# The error of the steady-state rate

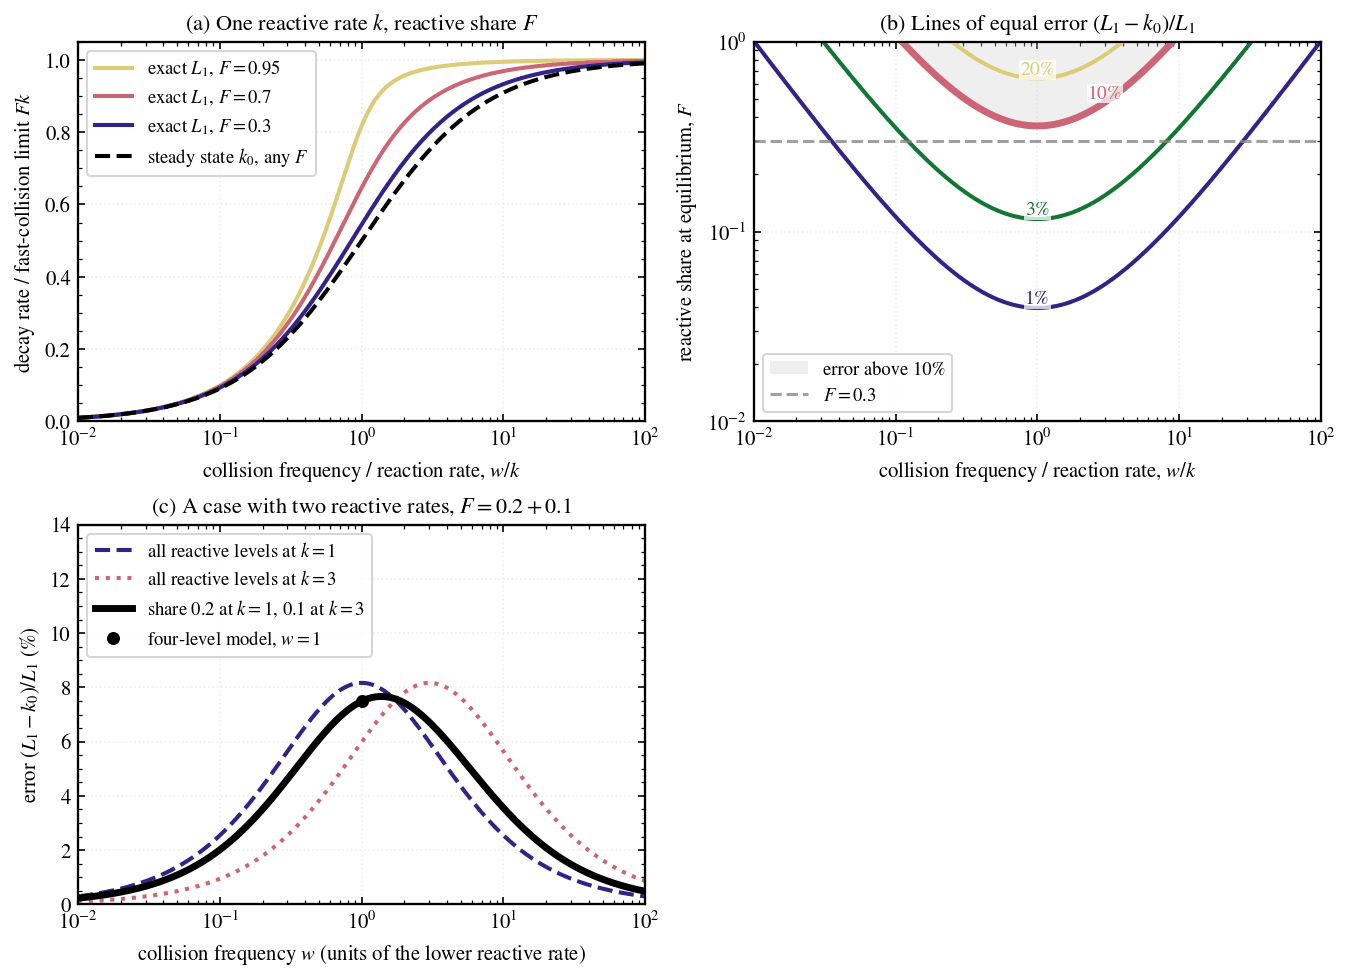

A molecule in a carrier gas reacts at rate $k$ from its reactive levels, which hold a share $F$ of the population at equilibrium; the other levels do not react. Collisions of frequency $w$ are taken as strong: each one redistributes the molecule over all levels with equilibrium probabilities. The steady-state formula gives the decay rate $k_0=Fkw/(w+k)$. The exact long-time rate $L_1$ satisfies $L_1=Fkw/(w+k-L_1)$, so the relative error $e=(L_1-k_0)/L_1$ equals $L_1/(w+k)$ and obeys

$$e(1-e)=F\,\frac{u}{(1+u)^2},\qquad u=\frac{w}{k}.$$

The right side is unchanged when $u$ becomes $1/u$. This is the mirror symmetry of every curve in panel (b). Slow and fast collisions are equally safe, and the error is worst at $w=k$, where the law reduces to $F=4e(1-e)$. That is the height of each curve's lowest point: a system below it meets the stated tolerance at every pressure.

Now take $k=5\times10^{6}\ \mathrm{s^{-1}}$, $F=0.3$ and a tolerance of 3%. In panel (b), follow the grey dashed line to its left crossing with the green curve. The reciprocal of that reading is the right crossing, and multiplying both by $k$ gives the range of collision frequencies to avoid. Its upper end is near $4\times10^{7}\ \mathrm{s^{-1}}$; the lower end is yours to read.

For a tolerance with no curve drawn, use the minimum directly. At 5%, $4(0.05)(0.95)=0.19$, so any single-rate system with $F$ below 0.19 qualifies at all pressures.

Panel (c) tries the law on a molecule with two reactive rates, 1 and 3, and the same total $F=0.3$. The single-rate law puts the worst error at 8.2%, wherever $k$ lies. Compare the black peak with the two coloured ones: here the single-rate maximum is a safe estimate, and the worst collision frequency falls between the two reaction rates.